\section{The Slater--Kirkwood coefficient and its bounds}

\subsection{Statement and common definitions}

Hartree atomic units are used, with clamped nuclei. Two atoms $A$ and $B$ in spherical, nondegenerate ground states $\psi_A,\psi_B$ lie a distance $R$ apart along $z$. Exchange is left out, and the interaction is truncated at the dipole--dipole term
\begin{equation}
V=\frac{x_Ax_B+y_Ay_B-2z_Az_B}{R^3},
\label{sk:V}
\end{equation}
where $x_A$ is the sum of the electronic $x$ coordinates measured from nucleus $A$. The second-order energy is written $-C_6/R^6$.

Let $h_A=H_A-E_A$ act on the states orthogonal to $\psi_A$, where it is positive, and define $h_B$ likewise. With $g=x_A\psi_A\,x_B\psi_B$, second-order perturbation theory gives
\begin{equation}
C_6=6\,\langle g|(h_A+h_B)^{-1}|g\rangle .
\label{sk:start}
\end{equation}
The factor is $1^2+1^2+(-2)^2=6$: spherical symmetry makes the three diagonal terms equal and removes the cross terms.

Three ground-state quantities enter for each atom:
\begin{equation}
s=\langle x^2\rangle,\qquad
\alpha=2\langle x\psi|h^{-1}|x\psi\rangle,\qquad
N=2\langle x\psi|h|x\psi\rangle .
\label{sk:moments}
\end{equation}
Here $\alpha$ is the static polarizability. For a Hamiltonian with kinetic energy $\sum_i p_i^2/2$ and a local potential, $2\langle x\psi|h|x\psi\rangle=\langle[x,[H,x]]\rangle$ equals the number of electrons. Thus $N$ is the oscillator-strength sum $S(0)$.

The result to be derived is
\begin{equation}
\frac{12\,s_A^2s_B^2}{N_As_B+N_Bs_A}\;\le\; C_6\;\le\; C_{\mathrm{SK}},
\qquad
C_{\mathrm{SK}}=\frac32\,
\frac{\alpha_A\alpha_B}{\sqrt{\alpha_A/N_A}+\sqrt{\alpha_B/N_B}} .
\label{sk:result}
\end{equation}

\subsection{First derivation: imaginary frequencies and Jensen's inequality}

Let $\varepsilon_i>0$ be the excitation energies of $A$ and $X_i=|\langle i|x_A|\psi_A\rangle|^2$; let $\eta_j$ and $Y_j$ be the same quantities for $B$. Sums over states include integrals over the continuum. Equation~\eqref{sk:start} becomes
\begin{equation}
C_6=6\sum_{ij}\frac{X_iY_j}{\varepsilon_i+\eta_j}.
\label{sk:sum}
\end{equation}
For positive $a$ and $b$, partial fractions give
\begin{equation}
\frac1{a+b}=\frac2\pi\int_0^\infty
\frac{ab\,d\omega}{(a^2+\omega^2)(b^2+\omega^2)} .
\label{sk:integral}
\end{equation}
All terms are nonnegative, so the sums and the integral may be interchanged. With
\begin{equation}
\alpha(i\omega)=\sum_i\frac{2\varepsilon_iX_i}{\varepsilon_i^2+\omega^2},
\label{sk:alpha}
\end{equation}
it follows that
\begin{equation}
C_6=\frac3\pi\int_0^\infty\alpha_A(i\omega)\,\alpha_B(i\omega)\,d\omega .
\label{sk:cp}
\end{equation}

\paragraph{Upper bound.}
The numbers $p_i=2X_i/(\varepsilon_i\alpha)$ are nonnegative and sum to one. In terms of them,
\begin{equation}
\alpha(i\omega)=\alpha\sum_ip_i\,
\frac{\varepsilon_i^2}{\varepsilon_i^2+\omega^2},
\qquad
\sum_ip_i\varepsilon_i^2=\frac{2}{\alpha}\sum_i\varepsilon_iX_i=\frac N\alpha .
\label{sk:weights}
\end{equation}
The function $u/(u+\omega^2)$ has second derivative $-2\omega^2/(u+\omega^2)^3\le0$ for $u>0$, so it is concave. Jensen's inequality, applied to $u=\varepsilon_i^2$, gives at every real $\omega$
\begin{equation}
\alpha(i\omega)\le\frac{\alpha}{1+\omega^2\alpha/N}.
\label{sk:onepole}
\end{equation}
The right-hand side has a single pole frequency $a=\sqrt{N_A/\alpha_A}$ for atom $A$ and $b=\sqrt{N_B/\alpha_B}$ for atom $B$. Both polarizabilities in \eqref{sk:cp} are nonnegative, so both may be replaced by their bounds. Using \eqref{sk:integral} once more,
\begin{equation}
C_6\le\frac{3\alpha_A\alpha_B}{\pi}\int_0^\infty
\frac{a^2b^2\,d\omega}{(a^2+\omega^2)(b^2+\omega^2)}
=\frac32\,\alpha_A\alpha_B\,\frac{ab}{a+b}=C_{\mathrm{SK}} .
\label{sk:upper1}
\end{equation}
The last step uses $ab/(a+b)=1/(a^{-1}+b^{-1})$.

\paragraph{Lower bound.}
In \eqref{sk:sum} take the weights $X_iY_j/(s_As_B)$, which sum to one by completeness. The mean of $\varepsilon_i+\eta_j$ is $N_A/(2s_A)+N_B/(2s_B)$. Since $1/u$ is convex for $u>0$, Jensen's inequality gives
\begin{equation}
C_6\ge\frac{6s_As_B}{N_A/(2s_A)+N_B/(2s_B)}
=\frac{12s_A^2s_B^2}{N_As_B+N_Bs_A}.
\label{sk:lower1}
\end{equation}

\subsection{Second derivation: variational squares in the pair space}

This route starts again from \eqref{sk:start} and uses neither a frequency integral nor a sum over states. Let $w=(h_A+h_B)^{-1}g$, so that $C_6=6\langle g|w\rangle$ and $\langle w|h_A+h_B|w\rangle=\langle g|w\rangle$.

\paragraph{Upper bound.}
For real $\theta$, positivity of $h_A$ and $h_B$ gives two inequalities:
\begin{align}
0&\le\langle\theta h_A^{-1}g-w|\,h_A\,|\theta h_A^{-1}g-w\rangle
=\theta^2P-2\theta\langle g|w\rangle+\langle w|h_A|w\rangle,
\label{sk:sqA}\\
0&\le(1-\theta)^2Q-2(1-\theta)\langle g|w\rangle+\langle w|h_B|w\rangle .
\label{sk:sqB}
\end{align}
The second comes from the same square with $h_B$ and $1-\theta$. The constants are
\begin{equation}
P=\langle g|h_A^{-1}|g\rangle=\tfrac12\alpha_As_B,\qquad
Q=\langle g|h_B^{-1}|g\rangle=\tfrac12\alpha_Bs_A .
\label{sk:PQ}
\end{equation}
Adding \eqref{sk:sqA} and \eqref{sk:sqB} yields $\langle g|w\rangle\le\theta^2P+(1-\theta)^2Q$. The right-hand side is least at $\theta=Q/(P+Q)$, hence
\begin{equation}
C_6\le\frac{6PQ}{P+Q}
=\frac{3\,\alpha_A\alpha_Bs_As_B}{\alpha_As_B+\alpha_Bs_A}.
\label{sk:sharp}
\end{equation}
The Cauchy--Schwarz inequality for $h^{-1/2}x\psi$ and $h^{1/2}x\psi$ gives
\begin{equation}
s^2\le\frac\alpha2\,\frac N2,\qquad\text{so}\qquad s\le\tfrac12\sqrt{\alpha N}.
\label{sk:cs}
\end{equation}
Since $PQ/(P+Q)=1/(P^{-1}+Q^{-1})$ increases with $P$ and with $Q$, inserting \eqref{sk:cs} in \eqref{sk:PQ} can raise the bound but not lower it:
\begin{equation}
C_6\le
\frac{6}{\dfrac{4}{\alpha_A\sqrt{\alpha_BN_B}}+\dfrac{4}{\alpha_B\sqrt{\alpha_AN_A}}}
=\frac32\,\frac{\alpha_A\alpha_B}{\sqrt{\alpha_A/N_A}+\sqrt{\alpha_B/N_B}}
=C_{\mathrm{SK}} .
\label{sk:upper2}
\end{equation}

The bound is attained when $x_A\psi_A$ and $x_B\psi_B$ are eigenvectors of $h_A$ and $h_B$ with eigenvalues $a$ and $b$. Then $\alpha=2s/a$ and $N=2sa$ for atom $A$, with $b$ in place of $a$ for atom $B$, and \eqref{sk:start} gives $C_6=6s_As_B/(a+b)=C_{\mathrm{SK}}$. This is the one-pole model expressed in the pair space.

\paragraph{Lower bound.}
Take the Hylleraas trial correction $-cV\psi_A\psi_B$. By the symmetry that led to \eqref{sk:start}, it suffices to compare $cg$ with $w$:
\begin{equation}
0\le\langle cg-w|h_A+h_B|cg-w\rangle
=c^2D-2c\,s_As_B+\langle g|w\rangle,
\label{sk:hyl}
\end{equation}
with $D=\langle g|h_A+h_B|g\rangle=\tfrac12(N_As_B+N_Bs_A)$. The choice $c=s_As_B/D$ gives
\begin{equation}
C_6\ge\frac{6s_A^2s_B^2}{D}=\frac{12s_A^2s_B^2}{N_As_B+N_Bs_A}.
\label{sk:lower2}
\end{equation}

\subsection{The H--H pair}

For hydrogen, $\psi=e^{-r}/\sqrt\pi$, $N=1$ and $s=\langle r^2\rangle/3=1$. The static response follows from
\begin{equation}
h\left[\left(1+\tfrac r2\right)x\psi\right]=x\psi,
\label{sk:response}
\end{equation}
which gives $\alpha=2\langle x^2(1+r/2)\rangle=9/2$. Inserting these values in \eqref{sk:lower2}, \eqref{sk:sharp} and \eqref{sk:upper2},
\begin{equation}
6\le C_6\le\frac{27}{4}<C_{\mathrm{SK}}=\frac{81}{8\sqrt2}=7.16,
\label{sk:hh}
\end{equation}
in units of $E_{\mathrm h}a_0^6$.

The lower end rises when $cg$ is replaced by $\sum_{jk}c_{jk}r_A^jr_B^kg$ with $j,k=0,\dots,3$. For one atom, the overlap and energy matrices in the functions $r^jx\psi$ are
\begin{equation}
S_{jk}=\frac{(j+k+4)!}{3\cdot2^{j+k+3}},\qquad
K_{jk}=\frac{(3+j+k+jk)\,(j+k+2)!}{6\cdot2^{j+k+1}} .
\label{sk:matrices}
\end{equation}
Let $\beta_j=S_{j0}$. Maximizing the quadratic form over all $c_{jk}$ gives
\begin{equation}
C_6\ge6\,(\beta\otimes\beta)^{T}
\left(K\otimes S+S\otimes K\right)^{-1}(\beta\otimes\beta)=6.499.
\label{sk:poly}
\end{equation}
The H--H coefficient therefore lies between 6.499 and 27/4, and $C_{\mathrm{SK}}$ lies above this interval.

\subsection{What each route assumes}

\paragraph{Both routes.}
The premises are spherical, nondegenerate ground states, a dipole interaction without exchange, and second-order perturbation theory. The ground state matters because it makes $h_A$ and $h_B$ positive. The inputs $\alpha$, $s$ and $N$ must belong to the same atomic Hamiltonian, with $N=S(0)$.

\paragraph{First route.}
It assumes a complete set of atomic states, positive excitation energies, nonnegative weights $X_i,Y_j$ and finite sums $s$, $\alpha$ and $N$. Its upper bound holds frequency by frequency, through \eqref{sk:onepole}, before the integral is taken.

\paragraph{Second route.}
It assumes that $h_A$ and $h_B$ are self-adjoint with a positive lower bound on the states orthogonal to the ground state, and that $x\psi$ has finite $\langle x\psi|h|x\psi\rangle$. It bounds the pair energy as a whole and supplies the intermediate bound \eqref{sk:sharp}, which needs $s$ and $\alpha$ but not $N$.

\paragraph{The role of $N$.}
By the first form in \eqref{sk:upper2}, $C_{\mathrm{SK}}$ increases with each $\alpha$ and each $N$. Replacing $N$ by a larger number therefore preserves the upper bound, whereas a smaller number can destroy it. For H--H with $\alpha=9/2$ and a common $N$, the formula is proportional to $\sqrt N$. It falls below the proved lower bound 6 when $N<512/729=0.702$, and then it is no upper bound to $C_6$.

Replacing $N$ by another number in $C_{\mathrm{SK}}$ is shown here for H--H, with $\alpha=9/2$ held fixed and the same $N$ used for both atoms; the horizontal lines are the lower bounds 6 and 6.499 for the true hydrogen atoms. The curve rises from its value at $N=1$ when $N$ is made larger, and so remains an upper bound. When $N$ is made smaller, it crosses the improved lower bound already at $N=0.824$, before it reaches 6.

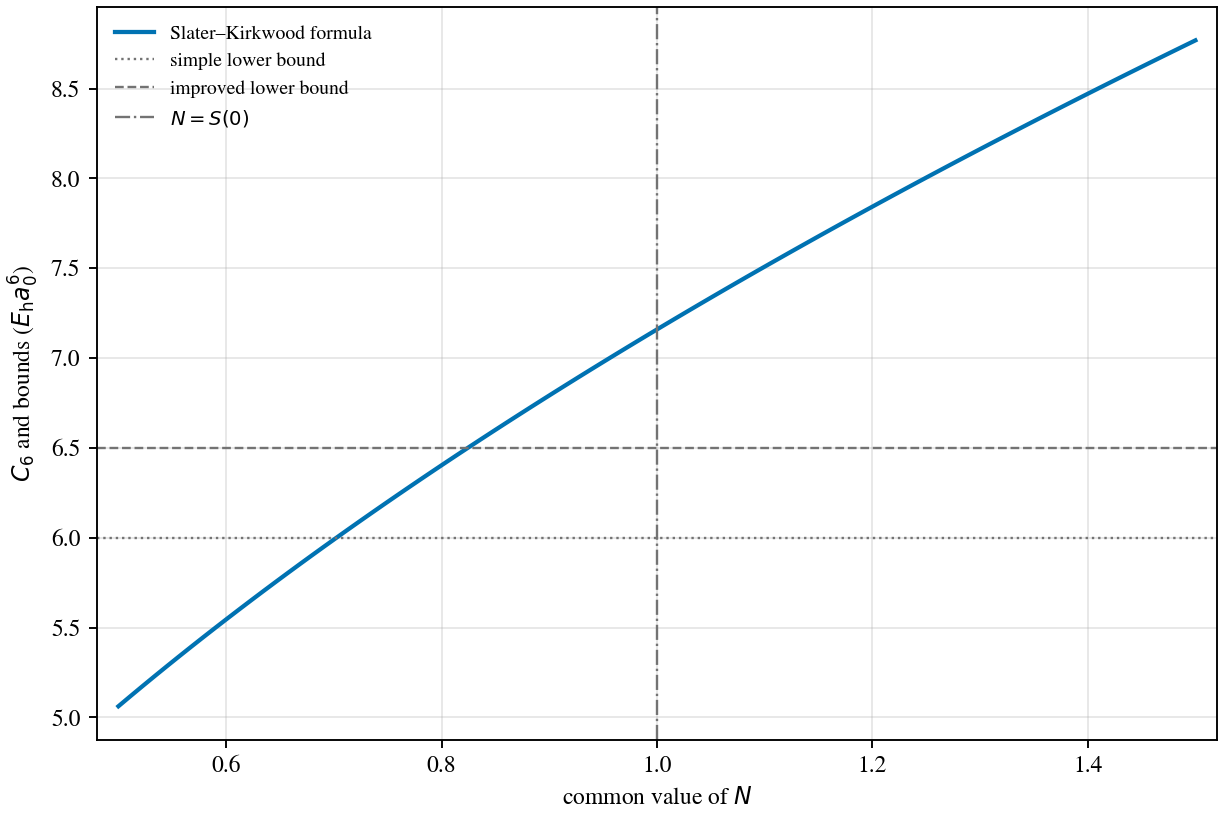

